\section{Limits and scaling of a self-limiting oxide film under steady abrasion}

\subsection{Model and solution}

An oxide film of laterally uniform thickness $h(t)\ge 0$ grows on a metal barrier and is abraded at the same time. Growth slows exponentially with thickness, and abrasion thins a continuous film at a constant rate:
\begin{equation}
\frac{dh}{dt}=g\,e^{-h/L}-w,\qquad h(0)=h_0\ge 0 .
\label{eq:ode}
\end{equation}
Here $g>0$ is the growth rate on the bare surface, $w>0$ the abrasion rate, and $L>0$ the decay length of growth. Both rates are measured as oxide thickness per time, and $g$, $w$ and $L$ are constant. If $h$ reaches zero while $w>g$, it is held at zero, because the right-hand side of \eqref{eq:ode} is negative there.

The substitution $u=e^{h/L}$ makes the equation linear, $du/dt=(g-wu)/L$. Its solution gives
\begin{equation}
h(t)=L\ln\!\left[\frac{g}{w}+\left(e^{h_0/L}-\frac{g}{w}\right)e^{-wt/L}\right].
\label{eq:sol}
\end{equation}
For $g>w$ the bracket moves monotonically from $e^{h_0/L}\ge1$ to $g/w>1$. The thickness therefore stays non-negative and settles at
\begin{equation}
h_s=L\ln\frac{g}{w}.
\label{eq:steady}
\end{equation}
For $w\ge g$ there is no positive steady thickness. At $w=g$ an initial film thins towards zero but remains positive at every finite time. For $w>g$ it vanishes at a finite time, after which \eqref{eq:sol} no longer applies.

\subsection{Dimensional analysis}

The six quantities $h,t,h_0,g,w,L$ contain two independent dimensions, length and time, and so form four dimensionless groups. A convenient set is
\begin{equation}
\eta=\frac{h}{L},\quad \tau=\frac{wt}{L},\quad r=\frac{g}{w},\quad \eta_0=\frac{h_0}{L}.
\end{equation}
Equation \eqref{eq:ode} has a further symmetry. It is unchanged when $g$ is multiplied by $\lambda>0$ and both $h$ and $h_0$ are increased by $L\ln\lambda$. Hence $r$ and $\eta_0$ enter the distance from the steady state through one combination. With $y=\eta-\ln r$ and $y_0=\eta_0-\ln r$,
\begin{equation}
e^{y}=1+\left(e^{y_0}-1\right)e^{-\tau}.
\label{eq:master}
\end{equation}
For $y_0\ne0$, the factor $|e^{y_0}-1|$ can be absorbed in a shift of $\tau$. All transients then lie on two curves, $e^y=1+e^{-\tau'}$ for thinning and $e^y=1-e^{-\tau'}$ for growth, where $\tau'=\tau-\ln|e^{y_0}-1|$. For $w>g$ the thinning curve is cut off where $h=0$.

The logarithm in \eqref{eq:steady} also fixes the sensitivities for $g>w$:
\begin{equation}
\frac{\partial\ln h_s}{\partial\ln L}=1,\qquad
\frac{\partial\ln h_s}{\partial\ln g}=-\frac{\partial\ln h_s}{\partial\ln w}=\frac{1}{\ln r}.
\label{eq:sens}
\end{equation}
A small relative change in $L$ thus matters more than an equal one in $w$ when $r>e$, and less when $1<r<e$.

\subsection{Early and late times}

Let $g_0=g e^{-h_0/L}$ be the initial growth rate. Differentiating \eqref{eq:ode} once gives $h''=-(g/L)e^{-h/L}h'$, so
\begin{equation}
h=h_0+(g_0-w)t-\frac{g_0(g_0-w)}{2L}\,t^2+O(t^3).
\label{eq:early}
\end{equation}
The expansion is ordered when both $g_0t/L$ and $wt/L$ are small.

At late times, for $g>w$, set $A=(w/g)e^{h_0/L}-1$. Expansion of the logarithm in $Ae^{-wt/L}$ yields
\begin{equation}
h=h_s+L\left[A e^{-wt/L}-\frac{A^2}{2}e^{-2wt/L}+\cdots\right].
\label{eq:late}
\end{equation}
The relaxation time is $L/w$. The growth rate $g$ affects the amplitude $A$ and the final thickness, but not this time.

\subsection{Weak and strong abrasion}

\paragraph{Small $w$.} At fixed $t$, let $U=e^{h_0/L}+gt/L$. Expanding the bracket of \eqref{eq:sol} to first order in $wt/L$ gives
\begin{equation}
h=L\ln U-wt\,\frac{e^{h_0/L}+gt/(2L)}{U}+O\!\left(\frac{w^2t^2}{L}\right).
\label{eq:weak}
\end{equation}
The leading term is logarithmic growth without abrasion. The fraction in the correction falls from 1 at early times towards 1/2 once $gt/L\gg e^{h_0/L}$. In that regime half of the abraded thickness $wt$ is replaced, because thinning speeds up growth.

\paragraph{Near the threshold.} Let $g/w=1+\delta$ with $0<\delta\ll1$. A film starting from the bare surface follows
\begin{equation}
h=L\delta\left(1-e^{-\tau}\right)-\frac{L\delta^2}{2}\left(1-e^{-\tau}\right)^2+O(L\delta^3).
\label{eq:near}
\end{equation}
The steady thickness vanishes linearly in $\delta$, whereas the relaxation time stays finite and tends to $L/g$.

\paragraph{Above the threshold.} For $w>g$ and $h_0>0$, setting $h=0$ in \eqref{eq:sol} gives the stripping time
\begin{equation}
t_0=\frac{L}{w}\ln\frac{e^{h_0/L}-g/w}{1-g/w}.
\label{eq:strip}
\end{equation}
Its two limits are
\begin{align}
t_0&=\frac{h_0}{w}+\frac{Lg}{w^2}\left(1-e^{-h_0/L}\right)+\cdots, & w&\gg g,\\
t_0&=\frac{L}{w}\left[\ln\frac{e^{h_0/L}-1}{\epsilon}+\frac{\epsilon}{e^{h_0/L}-1}+\cdots\right], & \epsilon&=1-\frac{g}{w}\to0^+ .
\end{align}
The divergence at the threshold is logarithmic.

If abrasion removes oxide but not bare metal, the steady oxide removal rate is $\min(g,w)$. Below the threshold, growth adjusts to $w$. Above it, oxide is removed as it forms, at the rate $g$.

\subsection{Growth rate and initial thickness}

Small $g$ and large $h_0$ both reduce $g_0$. While the film lasts, \eqref{eq:sol} can be written as
\begin{equation}
h-h_0=L\ln\!\left[\frac{g_0}{w}+\left(1-\frac{g_0}{w}\right)e^{-wt/L}\right],
\end{equation}
so the change $h-h_0$ depends on $g$ and $h_0$ only through $g_0$. To first order in $g_0$,
\begin{equation}
h=h_0-wt+\frac{g_0L}{w}\left(e^{wt/L}-1\right)+\cdots .
\label{eq:thick}
\end{equation}
This form holds while $h\ge0$ and the last term is small compared with $L$. The correction grows exponentially because the growth rate recovers as the film thins.

For large $g$ at fixed $t>0$ and $h_0$,
\begin{equation}
h=L\ln\!\left[\frac{g}{w}\left(1-e^{-wt/L}\right)\right]+\frac{Lw}{g}\,\frac{e^{h_0/L}}{e^{wt/L}-1}+\cdots .
\label{eq:largeg}
\end{equation}
The initial thickness enters through the correction, which decreases as $1/g$.

For small $h_0$ and $g>w$, let $h_b(t)$ denote the solution with $h_0=0$. The first correction is
\begin{equation}
h=h_b(t)+h_0\,\frac{e^{-\tau}}{r+(1-r)e^{-\tau}}+O\!\left(\frac{h_0^2}{L}\right).
\label{eq:smallh}
\end{equation}
At late times the memory of the initial film decays as $(h_0/r)e^{-\tau}$.

\subsection{Long and short decay lengths}

For large $L$ at fixed $t$, expanding $e^{-h/L}$ in \eqref{eq:ode} and integrating gives
\begin{equation}
h=h_0+(g-w)t-\frac{g}{L}\left[h_0t+\frac{(g-w)t^2}{2}\right]+O(L^{-2}),
\label{eq:largeL}
\end{equation}
as long as $h\ge0$. Self-limitation first appears in the term proportional to $1/L$.

For $L\to0$ with $g>w$ and $h_0>0$ fixed, the transient approaches two straight segments. Before $t=h_0/w$ the film follows \eqref{eq:thick}, whose correction is at most $(gL/w)e^{-(h_0-wt)/L}$. After that time it follows \eqref{eq:late}, with an exponentially small departure from $h_s$. At the corner itself,
\begin{equation}
h(h_0/w)=L\ln\!\left[1+\frac{g}{w}\left(1-e^{-h_0/L}\right)\right],
\label{eq:corner}
\end{equation}
so the corner is rounded over a thickness of order $L$ and a time of order $L/w$ when $g/w$ is of order one.

\subsection{Crossovers}

\paragraph{Growth from the bare surface.} For $g\gg w$ there are three stages. Linear growth gives way to logarithmic growth at $t_1=L/g$, where $gt/L=1$. The asymptote $L\ln(gt/L)$ meets $h_s$ at $t_2=L/w$. The logarithmic stage therefore spans a factor $t_2/t_1=g/w$ in time. Inside it, \eqref{eq:weak} reduces to
\begin{equation}
h\simeq L\ln\frac{gt}{L}+\frac{L^2}{gt}-\frac{wt}{2}.
\end{equation}
The two corrections cancel at
\begin{equation}
t_*=L\sqrt{\frac{2}{gw}},\qquad
h(t_*)=\frac{h_s}{2}+\frac{L}{2}\ln2+O\!\left(\frac{Lw}{g}\right).
\label{eq:mid}
\end{equation}
Half the steady thickness, up to a shift of order $L$, is thus reached at a time of order $\sqrt{t_1t_2}$, well before $t_2$.

\paragraph{Thinning of a thick film.} For $h_0>h_s>0$, the line $h_0-wt$ meets $h_s$ at $t_c=(h_0-h_s)/w$. Equation \eqref{eq:master} gives the excess thickness at that moment:
\begin{equation}
h(t_c)-h_s=L\ln\left(2-e^{-(h_0-h_s)/L}\right).
\label{eq:cross}
\end{equation}
It tends to $L\ln2$ for a thick initial film and then decays with the time constant $L/w$.

\subsection{Numbers for a model tantalum barrier}

Consider a model tantalum oxide film during barrier polishing, with assumed parameters $L=0.4$ nm, $g=20$ nm/s and $w=0.5$ nm/s. All values below belong to this model. The steady thickness is 1.48 nm, and the sensitivity $1/\ln r$ in \eqref{eq:sens} is 0.271.

From the bare surface, the crossover times are $t_1=20$ ms and $t_2=0.800$ s. The intermediate time is $t_*=0.179$ s. There the solution gives 0.871 nm, and the leading terms of \eqref{eq:mid} give 0.876 nm. At $t=0.1$ s, logarithmic growth alone gives 0.7167 nm, the corrected form \eqref{eq:weak} gives 0.6875 nm, and the full solution gives 0.6879 nm.

Time $t$ is varied on a logarithmic axis in the figure, which shows the thickness grown from the bare surface with and without abrasion, at fixed $L=0.4$ nm, $g=20$ nm/s and, for the full solution, $w=0.5$ nm/s. The two curves nearly coincide around $t_1$ and separate visibly as $t_2$ is approached. Beyond $t_2$ the full solution levels off at $h_s$, whereas growth without abrasion continues logarithmically.

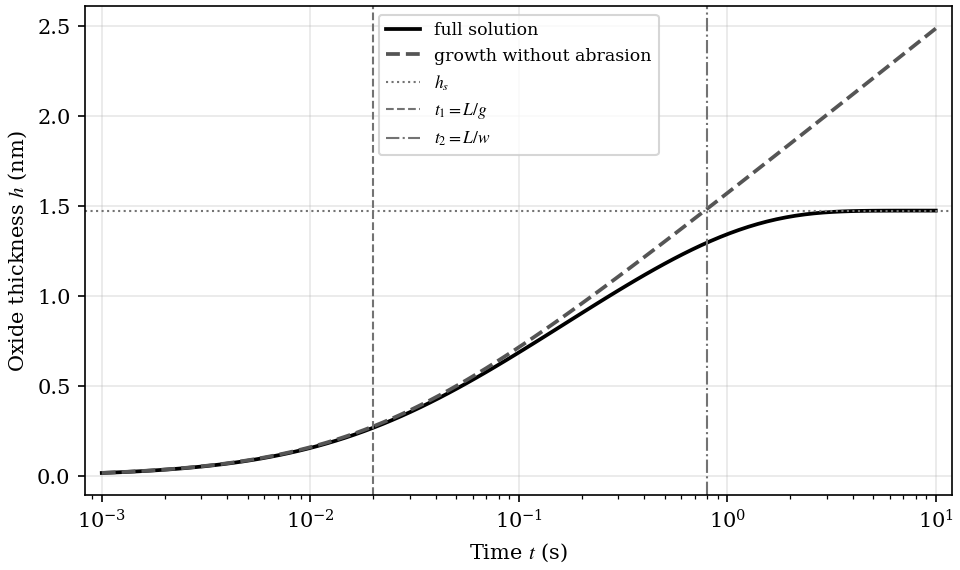

For an assumed initial oxide of 4 nm, the crossover lies at $t_c=5.05$ s, where the film still exceeds $h_s$ by 0.277 nm. At $t=3$ s, the linear term of \eqref{eq:thick} gives 2.500 nm, its first correction raises this to 2.530 nm, and the full solution gives 2.529 nm.

Table~\ref{tab:sweep} varies the assumed abrasion rate at fixed $g$ and $L$. Each step multiplies $w$ by 5 and lowers the steady thickness by $L\ln5=0.644$ nm, while the relaxation time falls by a factor of 5.

\begin{table}[ht]
\centering
\caption{Model film grown from the bare surface. The last column is the thickness after 1 s.}
\label{tab:sweep}
\begin{tabular}{ccccc}
\hline
$w$ (nm/s) & $g/w$ & $h_s$ (nm) & $L/w$ (s) & $h$ (nm)\\
\hline
0.1 & 200.0 & 2.119 & 4.000 & 1.523\\
0.5 & 40.0 & 1.476 & 0.800 & 1.345\\
2.5 & 8.0 & 0.832 & 0.160 & 0.831\\
12.5 & 1.6 & 0.188 & 0.032 & 0.188\\
\hline
\end{tabular}
\end{table}

Finally, let the abrasion rate on the film settled at $w=0.5$ nm/s be raised abruptly to an assumed 30 nm/s, which exceeds $g$. Equation \eqref{eq:strip} gives a stripping time of 63.6 ms. Without growth the same film would last $h_s/w=49.2$ ms, with the new value of $w$. Once the film has gone, and if abrasion removes oxide but not bare metal, the oxide removal rate is limited by growth to 20 nm/s.